Dear colleague,

The two coefficients of a double hybrid fix an interaction strength. If $a_x$ is the fraction of exact exchange and $a_c$ the fraction of second-order correlation energy, then

$$a_c=\lambda(2a_x-\lambda),\qquad \lambda=a_x-\sqrt{a_x^2-a_c},$$

where $\lambda$ scales the electron repulsion inside a correlated wave function. A real $\lambda$ requires $a_c\le a_x^2$. For the XYG3 coefficients $a_x=$ 0.80 and $a_c=$ 0.32 this gives $\lambda=$ 0.234. Below you find two derivations, one from areas under a curve and one from states and the variational principle, and then the premises of each.

## Conventions and the splitting of the energy

Let $\hat T$ be the kinetic energy operator, $\hat W$ the full electron repulsion and $n$ a fixed electron density. For each strength $\nu$ define

$$F^\nu[n]=\min_{\Psi\to n}\langle\Psi|\hat T+\nu\hat W|\Psi\rangle .$$

The search runs over normalised wave functions with density $n$, and $\Psi^\nu$ is the minimiser. The physical functional is $F=F^1$; adding the energy of $n$ in the external potential and minimising over $n$ gives the ground-state energy.

At $\nu=0$ the minimiser is taken to be a single determinant $\Phi$, the Kohn–Sham determinant. It defines

$$T_s=\langle\Phi|\hat T|\Phi\rangle,\qquad E_H+E_x=\langle\Phi|\hat W|\Phi\rangle,$$

with $E_H$ the Hartree energy and $E_x$ the exact exchange energy. The correlation energy at strength $\nu$ is

$$E_c^\nu=F^\nu-T_s-\nu(E_H+E_x),\qquad E_c=E_c^1 .$$

Now choose two numbers with $0\le\lambda\le a_x\le1$ and write

$$F[n]=\underbrace{\langle\Psi^\lambda|\hat T+\lambda\hat W|\Psi^\lambda\rangle+(a_x-\lambda)\langle\Psi^\lambda|\hat W|\Psi^\lambda\rangle}_{G}+B[n].$$

This is an identity, because $B$ is defined as whatever remains. The first term of $G$ describes electrons with scaled repulsion. The second belongs to the complement of that system, but it is evaluated with the correlated state $\Psi^\lambda$, so it carries correlation as well as exchange. The two terms add up to

$$G=\langle\Psi^\lambda|\hat T+a_x\hat W|\Psi^\lambda\rangle .$$

Separate the part that $\Phi$ alone would give:

$$G=T_s+a_x(E_H+E_x)+G_c .$$

The coefficient of exact exchange is thus $a_x$, whatever $\lambda$ is. The coefficient $a_c$ is defined by $G_c=a_cE_c^{(2)}$ to second order, where

$$E_c^{(2)}=\frac12\left.\frac{d^2F^\nu}{d\nu^2}\right|_{\nu=0}$$

is the second-order correlation energy at full repulsion. In "second order", $\lambda$ and $a_x$ both count as first-order quantities. The task is to find $a_c$.

## First derivation: areas under the coupling curve

**Step 1: the slope of $F^\nu$.** When $\nu$ changes, $\Psi^\nu$ changes too, but it stays normalised and keeps the density $n$. Since $\Psi^\nu$ is stationary within that set, its change contributes nothing to first order. What remains is the explicit dependence on $\nu$:

$$\frac{dF^\nu}{d\nu}=\langle\Psi^\nu|\hat W|\Psi^\nu\rangle .$$

**Step 2: the correlation part of the slope.** Subtract the value at $\nu=0$ and call the difference

$$w_c(\nu)=\langle\Psi^\nu|\hat W|\Psi^\nu\rangle-\langle\Phi|\hat W|\Phi\rangle=\frac{dE_c^\nu}{d\nu}.$$

By construction $w_c(0)=0$. Its slope at the origin is the second derivative of $F^\nu$, which is $2E_c^{(2)}$. Therefore

$$w_c(\nu)=2\nu E_c^{(2)}+o(\nu).$$

**Step 3: the two areas.** Since $E_c^0=0$, the correlation energy of the scaled system is the integral of $w_c$ from $0$ to $\lambda$. The complement term adds the value $w_c(\lambda)$, held constant over the interval from $\lambda$ to $a_x$:

$$G_c=\int_0^\lambda w_c(\nu)\,d\nu+(a_x-\lambda)\,w_c(\lambda).$$

If you plot $w_c$ against $\nu$, the first term is a triangle and the second a rectangle, to second order. Their signed areas are

$$\lambda^2E_c^{(2)}\qquad\text{and}\qquad 2\lambda(a_x-\lambda)E_c^{(2)} .$$

The sum is

$$G_c=\lambda(2a_x-\lambda)\,E_c^{(2)},\qquad\text{so}\qquad a_c=\lambda(2a_x-\lambda).$$

**Step 4: solving for the strength.** Completing the square gives

$$a_x^2-a_c=(a_x-\lambda)^2 .$$

For real $\lambda$ the right side is not negative, hence $a_c\le a_x^2$. The two roots are $\lambda=a_x\pm\sqrt{a_x^2-a_c}$. The premise $\lambda\le a_x$ selects the minus sign, which is the stated result.

At equality $\lambda=a_x$. The rectangle then has no width, the complement term vanishes from $G$, and $a_c=\lambda^2=a_x^2$. This is the one-parameter double hybrid.

**The XYG3 coefficients.** Here $a_x^2=$ 0.640, which exceeds $a_c=$ 0.32, so the condition holds. The numbers are:

| Quantity | Value |
|---|---|
| $a_x^2-a_c$ | 0.320 |
| $\lambda=a_x-\sqrt{a_x^2-a_c}$ | 0.234 |
| triangle, $\lambda^2$ | 0.0549 |
| rectangle, $2\lambda(a_x-\lambda)$ | 0.265 |
| rejected root, $a_x+\sqrt{a_x^2-a_c}$ | 1.37 |

The rectangle is larger than the triangle: most of the second-order coefficient comes from the complement term. The rejected root lies above 1, beyond the physical repulsion.

**Why the correlated state matters.** Suppose you evaluated the complement term with $\Phi$ instead of $\Psi^\lambda$. The rectangle would be missing, and the triangle alone would give $a_c=\lambda^2$. Then $\lambda=\sqrt{a_c}$ is real for every $a_c\ge0$, and reality sets no upper bound on $a_c$. The XYG3 coefficients would correspond to $\lambda=$ 0.566. The formula with the square root therefore belongs to the complement term built with $\Psi^\lambda$.

The curve for the complement term built with $\Psi^\lambda$ flattens towards $\lambda=a_x$, where it meets the curve for $\Phi$. Both show $a_c$ against $\lambda$, with $a_x=$ 0.80 held fixed. The XYG3 value $a_c=$ 0.32 is reached at $\lambda=$ 0.234 with $\Psi^\lambda$, but only at $\lambda=$ 0.566 with $\Phi$.

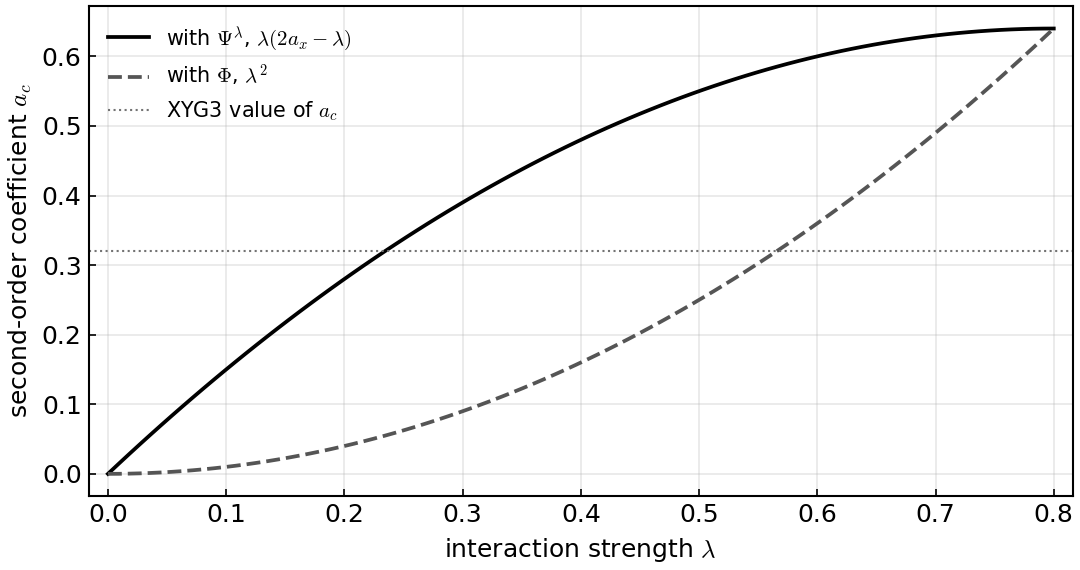

## Second derivation: states and the variational principle

This route uses neither the slope of $F^\nu$ nor an integral over $\nu$. It computes the kinetic and repulsion energies of $\Psi^\lambda$ separately.

**Step 1: the first-order state.** Let $\Psi^\lambda$ be the ground state of

$$\hat H^\lambda=\hat T+\lambda\hat W+\hat V^\lambda,\qquad \hat V^\lambda=\hat V_s+\lambda\hat V_1+O(\lambda^2),$$

where the local one-body potential $\hat V^\lambda$ keeps the density equal to $n$. The unperturbed operator $\hat H_0=\hat T+\hat V_s$ has eigenstates $\Phi_k$ with energies $\mathcal E_k$, and $\Phi_0=\Phi$. Define

$$M_k=\langle\Phi_k|\hat W+\hat V_1|\Phi\rangle,\qquad \Delta_k=\mathcal E_k-\mathcal E_0>0 .$$

Rayleigh–Schrödinger perturbation theory gives, with the component along $\Phi$ set to one,

$$\Psi^\lambda=\Phi+\lambda\Psi_1+O(\lambda^2),\qquad \Psi_1=-\sum_{k\ne0}\frac{M_k}{\Delta_k}\,\Phi_k .$$

Introduce the sum

$$S=-\sum_{k\ne0}\frac{|M_k|^2}{\Delta_k}\le0 .$$

**Step 2: the kinetic cost.** Because $(\hat H_0-\mathcal E_0)\Phi=0$, the expectation value of $\hat H_0$ rises in second order by

$$\lambda^2\langle\Psi_1|\hat H_0-\mathcal E_0|\Psi_1\rangle=\lambda^2\sum_{k\ne0}\frac{|M_k|^2}{\Delta_k}=-\lambda^2S .$$

The normalisation of $\Psi^\lambda$ changes this in higher order. The density is fixed, so the expectation value of $\hat V_s$ is constant and the whole rise is kinetic:

$$\langle\hat T\rangle_\lambda=T_s-\lambda^2S+O(\lambda^3).$$

**Step 3: the repulsion gain.** The first-order change of $\langle\hat W\rangle$ is $2\lambda\,\mathrm{Re}\langle\Phi|\hat W|\Psi_1\rangle$. The fixed density also means that $2\,\mathrm{Re}\langle\Phi|\hat V_1|\Psi_1\rangle=0$, so $\hat V_1$ may be added to $\hat W$ without changing the value:

$$2\lambda\,\mathrm{Re}\langle\Phi|\hat W+\hat V_1|\Psi_1\rangle=2\lambda S .$$

Hence

$$\langle\hat W\rangle_\lambda=E_H+E_x+2\lambda S+O(\lambda^2).$$

**Step 4: the total.** Multiply the repulsion by $a_x$ and add the kinetic energy. To second order,

$$G=T_s+a_x(E_H+E_x)+(2a_x\lambda-\lambda^2)\,S .$$

Setting $a_x=\lambda$ turns $G$ into $F^\lambda$, whose second-order term is then $\lambda^2S$. So $S$ equals the $E_c^{(2)}$ defined above, and again $a_c=\lambda(2a_x-\lambda)$. In this route the two terms are a gain $2a_x\lambda=$ 0.375 and a cost $\lambda^2=$ 0.0549 for the XYG3 coefficients.

The sum $S$ contains single and double excitations. Both carry the same prefactor $a_c$. If a double hybrid keeps the double excitations alone, the relation between its coefficients is unchanged.

**Step 5: the condition without a square root.** The state $\Psi^\lambda$ has density $n$. It is therefore an admissible trial state in the search that defines $F^{a_x}$, and

$$G=\langle\Psi^\lambda|\hat T+a_x\hat W|\Psi^\lambda\rangle\ \ge\ F^{a_x}[n].$$

To second order $F^{a_x}=T_s+a_x(E_H+E_x)+a_x^2S$. The lower terms cancel and leave $a_cS\ge a_x^2S$. For $S<0$, division reverses the sign:

$$a_c\le a_x^2 .$$

The condition thus says that a state optimised for repulsion $\lambda$ cannot lower the energy at repulsion $a_x$ further than the state optimised for $a_x$ does. Equality requires $\lambda=a_x$, since the difference $a_x^2-a_c$ is $(a_x-\lambda)^2$.

Conversely, $\lambda(2a_x-\lambda)$ grows continuously from $0$ to $a_x^2$ as $\lambda$ runs from $0$ to $a_x$. Each $a_c$ in that range therefore belongs to one $\lambda$, given by the root with the minus sign.

**A check you can do by hand.** Take a model pair of identical defect orbitals in a gate oxide, with two electrons, an assumed hopping energy $t=$ 1.0 eV and an assumed on-site repulsion $U=$ 0.40 eV. Use two singlet states: one electron on each site, and the even combination of both electrons on the same site. In this basis

$$\hat T\to\begin{pmatrix}0&-2t\\-2t&0\end{pmatrix},\qquad \hat W\to\begin{pmatrix}0&0\\0&U\end{pmatrix}.$$

By symmetry each site holds one electron at every $\lambda$, so the density is fixed and $\hat V_1$ can be set to zero. The eigenstates of $\hat T$ lie at $-2t$ and $2t$, and $\hat W$ couples them with a matrix element of size $U/2$. This gives

$$E_c^{(2)}=-\frac{(U/2)^2}{4t}=-\frac{U^2}{16t},$$

or −10 meV. With the XYG3 coefficients the formula predicts $a_cE_c^{(2)}=$ −3.200 meV. Diagonalising $\hat T+\lambda\hat W$ and evaluating $G_c$ with its ground state gives −3.199 meV. The state optimised for repulsion $a_x$ reaches −6.390 meV, which is lower, as the variational argument demands. These energies belong to the model.

## From the coefficients to the full functional

The remainder follows from the definitions:

$$B=(1-a_x)(E_H+E_x)+E_c-G_c .$$

Within $B$, replace $E_c^\nu$ by $\nu^2E_c$. Then $w_c(\lambda)$ becomes $2\lambda E_c$, $G_c$ becomes $a_cE_c$, and the correlation part of $B$ is $(1-a_c)E_c$. Next replace the exchange and correlation energies in $B$ by explicit density functionals, marked "dens". The exchange-correlation energy takes the double-hybrid form

$$E_{xc}=a_xE_x+(1-a_x)E_x^{\rm dens}+a_cE_c^{(2)}+(1-a_c)E_c^{\rm dens}.$$

For a given pair of coefficients you can now test whether this construction contains it. A made-up pair $a_x=$ 0.50, $a_c=$ 0.30 has $a_x^2-a_c=$ −0.0500. This is negative, so no real $\lambda$ exists for that pair.

## What each route assumes

**Both routes** take a fixed density $n$, a non-degenerate Kohn–Sham determinant and a complement term evaluated with $\Psi^\lambda$. Both stop at second order, counted jointly in $\lambda$ and $a_x$, and then insert finite coefficients. Both require $E_c^{(2)}\ne0$, since otherwise $a_c$ is undefined. The choice of the minus sign rests on $\lambda\le a_x$.

**The area route** assumes that the minimisers $\Psi^\nu$ exist and vary smoothly with $\nu$ between $0$ and $\lambda$, and that $F^\nu$ has a second derivative at $\nu=0$. It needs no excited states and no sign of $E_c^{(2)}$. It obtains $a_c\le a_x^2$ from the reality of $\lambda$.

**The state route** assumes more about the potential: a local $\hat V^\lambda$ must hold the density at $n$ and have an expansion in $\lambda$. It also needs gaps $\Delta_k>0$ and a convergent sum $S$. In return it gives the sign of $S$, and it obtains $a_c\le a_x^2$ from the variational principle.

**The double-hybrid form** has two further premises: $E_c^\nu=\nu^2E_c$ inside the remainder, and density functionals in place of its exchange and correlation. They set the weight $1-a_c$ but do not enter the relation between $a_c$, $a_x$ and $\lambda$. The value $\lambda=$ 0.234 for XYG3 is accordingly a statement about its two coefficients: it is the repulsion strength at which this construction reproduces them.